Radial cleaning profile under a roller brush

A roller brush pressed against a rotating wafer touches it along a strip through the centre. A point near the axis stays inside the strip, whereas a point near the rim passes through it twice per revolution and spends the rest of the time outside. We derive the fraction of time spent in contact at each radius and, from it, the radial distribution of the polishing residue that survives the cleaning.

1. Premises

The wafer is a flat disc of radius R that turns about its centre at a constant angular velocity Ω > 0. The laboratory coordinates x and y lie in the wafer plane, with the origin on the rotation axis and x along the roller. A point of the wafer is labelled by its radius r and by its polar angle θ₀ at the start of cleaning, t = 0. At time t its polar angle is θ = θ₀ + Ωt, and its coordinate across the roller is y = r sin θ. Angles are in radians. Four premises define the model.

(a) The brush touches the wafer on the fixed strip |y| ≤ a, where a = b/2 < R is half the strip width b. The strip extends across the whole wafer.

(b) The residue consists of independent point particles, each of which turns with the wafer until it is detached. Their expected number per unit area is N(r, θ₀, t), with the uniform initial value N₀.

(c) Inside the strip an attached particle is detached with probability k dt in a time dt. The rate constant k > 0 is the same for all particles, positions and times. Outside the strip no particle is detached. The brush load, the spin of the roller, the liquid and the adhesion to the surface enter the model through k.

(d) Detached particles are carried away without being redeposited, and no new particles arrive.

2. The contact fraction

Define the contact indicator χ to be 1 when |r sin θ| ≤ a and 0 otherwise. For r ≤ a the inequality holds at every angle, so the central disc of radius a is in permanent contact.

For r > a the condition reads |sin θ| ≤ a/r. Introduce the angle

φ(r) = arcsin(a/r), with 0 < φ < π/2.   (1)

The condition is met on two arcs of the circle of radius r, namely −φ ≤ θ ≤ φ and π − φ ≤ θ ≤ π + φ. Each subtends the angle 2φ, so together they take up 4φ of the full angle 2π. Since θ advances uniformly, the fraction of time in contact equals this fraction of angle:

f(r) = 1 for r ≤ b/2,
f(r) = (2/π) arcsin(b/(2r)) for r > b/2.   (2)

The two branches join continuously at r = b/2, where the arcsine equals π/2.

The function |sin θ| has period π. The contact history of each point therefore repeats after half a revolution, that is, with the period

T = π/Ω.   (3)

For r > a each period consists of one passage through the strip, lasting 2φ/Ω = fT, and one interval outside it, lasting (1 − f)T.

3. First-order removal

Rigid rotation preserves the area of a surface element. By premises (b) to (d), the density on an element that moves with the wafer thus changes through detachment alone:

dN/dt = −k χ(t) N.   (4)

Dividing by N and integrating from 0 to t gives

N/N₀ = exp(−kτ), with τ = ∫₀ᵗ χ(t′) dt′.   (5)

Here τ is the accumulated contact time. The survival probability depends on this total, and not on how it is divided into passages.

Any interval of length T contains the contact time fT, whatever the phase at which it begins, because χ is periodic. After a whole number n of half revolutions, t = nT, we therefore have τ = ft for every θ₀. Insertion in (5) gives N/N₀ = S(r, t), where S = exp[−k f(r) t], or in full

S(r, t) = exp(−kt) for r ≤ b/2,
S(r, t) = exp[−(2kt/π) arcsin(b/(2r))] for r > b/2.   (6)

This is the radial cleaning profile. At fixed k and t it does not contain Ω: faster rotation produces more passages and shortens each of them in the same proportion.

4. Stopping at an arbitrary time

If the cleaning stops partway through a half revolution, τ depends on θ₀. To bound this dependence write t = nT + s with 0 ≤ s < T, and let τ_s be the contact time in the final interval of length s. Then

τ − ft = τ_s − fs.

The time τ_s can exceed neither s nor the contact time fT of a full period. Likewise the time out of contact, s − τ_s, can exceed neither s nor (1 − f)T. Hence

max[0, s − (1 − f)T] ≤ τ_s ≤ min(s, fT).

Subtract fs throughout. The upper bound then rises with slope 1 − f until s = fT, where it equals f(1 − f)T, and falls afterwards. The lower bound falls with slope −f until s = (1 − f)T, where it equals −f(1 − f)T, and rises afterwards. Since f(1 − f) ≤ 1/4,

|τ − ft| ≤ f(1 − f)T ≤ T/4.   (7)

With (5), this gives for every point and every time

exp(−kT/4) ≤ N/(N₀S) ≤ exp(kT/4).   (8)

The bound does not grow with the cleaning time. Equation (6) therefore describes the density at whole numbers of half revolutions without correction, and at other times to within a factor that tends to 1 as kT = πk/Ω tends to zero.

A further statement holds at any t. The average of χ over θ₀ at a fixed instant is f, so the average of τ around a ring is ft. By (5), S is then the geometric mean of N/N₀ around the ring. In what follows we treat S as a function of continuous time, with (8) connecting it to the local density.

5. Shape of the profile

Differentiating (2) for r > a gives

df/dr = −b/[πr √(r² − a²)].   (9)

This is negative, so ∂S/∂r = −kt S df/dr is positive for t > 0. The profile has a flat minimum on the central disc and rises monotonically from there to the rim.

The slope diverges as r approaches a from above. To see the form of the rise, use π/2 − arcsin(a/r) = arctan[√(r² − a²)/a]. Near r = a the argument of the arctangent is small and r² − a² ≈ 2a(r − a), so to leading order

1 − f ≈ (2/π) √[2(r − a)/a].   (10)

The central plateau thus ends in a square-root edge.

Far from the axis, the series arcsin z = z + z³/6 + … with z = b/(2r) gives

f = [b/(πr)] [1 + b²/(24r²) + …].   (11)

The leading term is the length 2b of two straight crossings divided by the circumference 2πr. For r ≫ b the exponent of the profile is accordingly −ktb/(πr) to leading order.

Finally, ln S = −k f t implies that ln S(r₁, t)/ln S(r₂, t) = f(r₁)/f(r₂) for any two radii. The shape of the logarithmic profile is fixed by the geometry, and the product kt sets its amplitude.

6. The cleaning front

Let the requirement be S ≤ ε for a chosen ε between 0 and 1, and put Λ = ln(1/ε). The requirement is equivalent to k f t ≥ Λ, so radius r meets it from the time

t_ε(r) = Λ/[k f(r)].   (12)

The whole central disc reaches the target at t = Λ/k. After that, the region that meets the target is a disc whose radius r_c follows from f(r_c) = Λ/(kt). Solving (2) for the radius gives

r_c = a/sin ψ, with ψ = πΛ/(2kt).   (13)

Because dψ/dt = −ψ/t and 1/t = 2kψ/(πΛ), this front moves with the speed

dr_c/dt = [bk/(πΛ)] ψ² cos ψ/sin²ψ.

It starts from rest at ψ = π/2, and its speed approaches bk/(πΛ) for small ψ, that is, for r_c ≫ a.

Write φ_R = arcsin(a/R) and f_R = 2φ_R/π for the values at the rim. The front arrives there at

t_R = Λ/(k f_R) = πΛ/[2k arcsin(b/(2R))].   (14)

The rim takes 1/f_R times as long as the centre, independently of k and ε. Since N cannot increase with time, the local density meets the target everywhere from the first whole half revolution completed at or after t_R.

Conversely, if the time t ≥ Λ/k is prescribed and k is held fixed, setting r_c = R in (13) gives the smallest strip width for which S ≤ ε on the whole wafer:

b_min = 2R sin[πΛ/(2kt)].   (15)

7. The wafer average

The area average of the profile is

M(t) = (2/R²) ∫₀ᴿ r exp[−k f(r) t] dr.   (16)

At t = nT this is the expected surviving fraction of all particles. The central disc contributes (a/R)² exp(−kt). Outside it we substitute r = a/sin φ, for which r dr = −a² g(φ) dφ with g(φ) = cos φ/sin³φ. Using a/R = sin φ_R, we obtain

M(t) = sin²φ_R [exp(−kt) + 2 ∫ g(φ) exp(−2ktφ/π) dφ],   (17)

where the integral runs from φ_R to π/2.

Although each ring decays exponentially, M does not. Let ⟨…⟩ denote an average over the wafer with the weight rS dr, normalised to 1. Differentiation of (16) under the integral gives the apparent rate constant and its rate of change:

k_app = −d ln M/dt = k⟨f⟩,
dk_app/dt = −k²(⟨f²⟩ − ⟨f⟩²).   (18)

The variance in the last bracket is positive because f varies over the wafer. The apparent rate therefore falls steadily as the surviving population becomes concentrated at radii of small contact fraction.

At t = 0 the weight is that of area, and ⟨f⟩ equals the area average F of f. An antiderivative of r arcsin(a/r) is (r²/2) arcsin(a/r) + (a/2)√(r² − a²). Its value πa²/4 at the lower limit r = a cancels the contribution of the central disc, which leaves

F = [2/(πR²)] [R² arcsin(a/R) + a√(R² − a²)]
  = (2/π)(φ_R + sin φ_R cos φ_R).   (19)

The area of the strip on the wafer is the integral of 2√(R² − y²) from y = −a to a, and this equals πR²F. The initial apparent rate is thus k times the fraction of the wafer that the brush covers.

For long times, put φ = φ_R + πv/(2kt) in (17). The integral becomes π/(2kt) times exp(−k f_R t) times the integral of g exp(−v) over v. The function g is bounded by g(φ_R), so by dominated convergence the last integral tends to g(φ_R). The central term decays faster, since f_R < 1. Hence, as kt → ∞,

M ≃ [π cot φ_R/(kt)] exp(−k f_R t).   (20)

Being decreasing and bounded below, k_app has a limit, and (20) shows that this limit is k f_R. Integrating k_app between 0 and t, with k f_R ≤ k_app ≤ kF, gives

exp(−kFt) ≤ M(t) ≤ exp(−k f_R t).   (21)

The ratio of the initial to the final apparent rate is F/f_R = 1 + sin φ_R cos φ_R/φ_R, which tends to 2 for a narrow strip.

8. Numerical illustration

Take a silicon carbide wafer of diameter 100 mm, treated as a full disc, under a strip of width b = 15 mm. It is cleaned for t = 60 s, and the target is ε = 0.01. We assume a rate constant k = 0.2 s⁻¹ and a rotation frequency Ω/(2π) = 0.5 s⁻¹. The contact fractions follow from the geometry, while the surviving fractions and cleaning times rest on the assumed parameters and belong to the model, not to silicon carbide.

The central disc has radius a = 7.5 mm, and kt = 12. The period is T = 1.0 s, so the run contains 60 half revolutions and (6) applies without correction. For any other stopping time, (8) would keep the local density within a factor 1.051 of N₀S. Equations (2), (6) and (12) give the following values.

r (mm)     f     Contact time ft (s)     N/N₀     t_ε (s)
0 to 7.5     1     60.0     6.14 × 10⁻⁶     23.0
10     0.540     32.4     0.00154     42.6
15     0.333     20     0.0183     69.1
25     0.194     11.6     0.0975     119
35     0.137     8.25     0.192     167
50     0.0959     5.75     0.317     240

By (19) the brush covers the fraction F = 0.190 of the wafer. Numerical integration of (17) gives a surviving fraction M = 0.178, between the bounds 0.102 and 0.317 of (21). The outer half of the wafer area, r > R/√2, holds 74% of the survivors. During the run the apparent rate constant falls from 0.0381 s⁻¹ to 0.0255 s⁻¹, on its way to the limit 0.0192 s⁻¹.

At the end of the run the front (13) stands at r_c = 13.2 mm and encloses 7.0% of the wafer area. To meet the target on the whole wafer in the same time and with the same k, the strip would have to be 56.7 mm wide, by (15). With the 15 mm strip, (14) requires t_R = 240.2 s, which is reached within 241 half revolutions and is 10.4 times the time needed at the centre.

A flat, deeply cleaned centre gives way at r = a to a steep edge and then to a slow rise towards the rim, as the profile (6) shows on a logarithmic scale for b = 15 mm and k = 0.2 s⁻¹ at t = 15, 30, 60 and 90 s. Longer cleaning deepens the logarithmic profile without changing its shape. The front r_c is the point where a curve crosses the target ε = 0.01: it is absent at the earliest time, then moves outwards, and is still far from the rim at the latest.

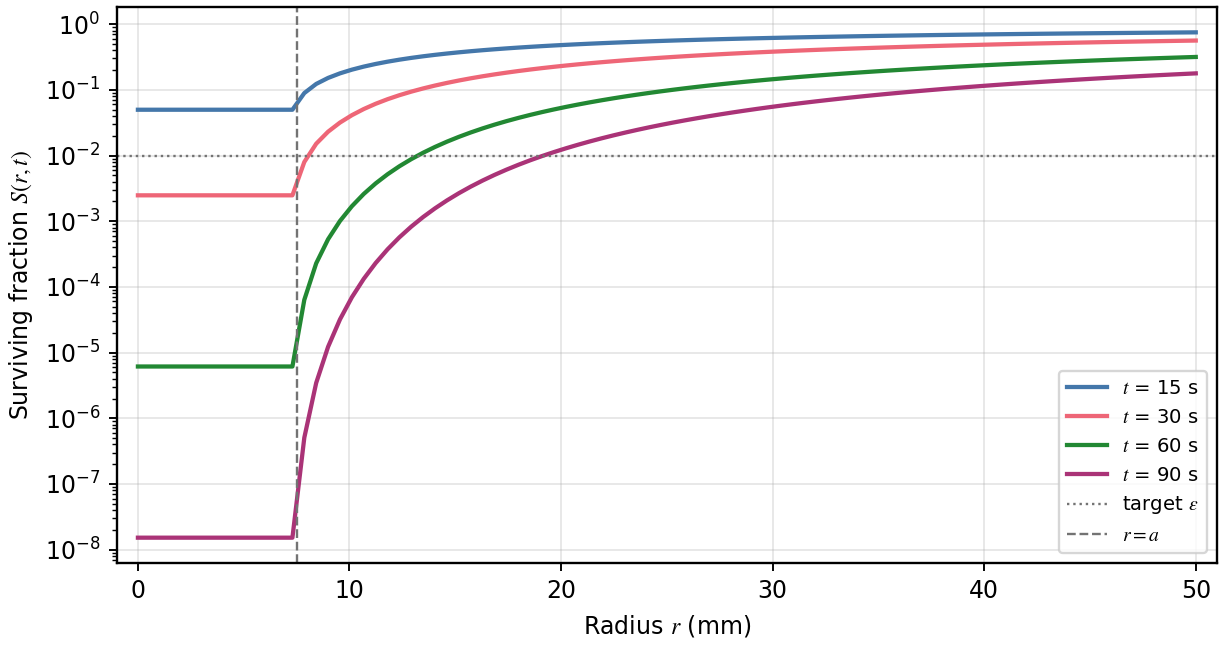

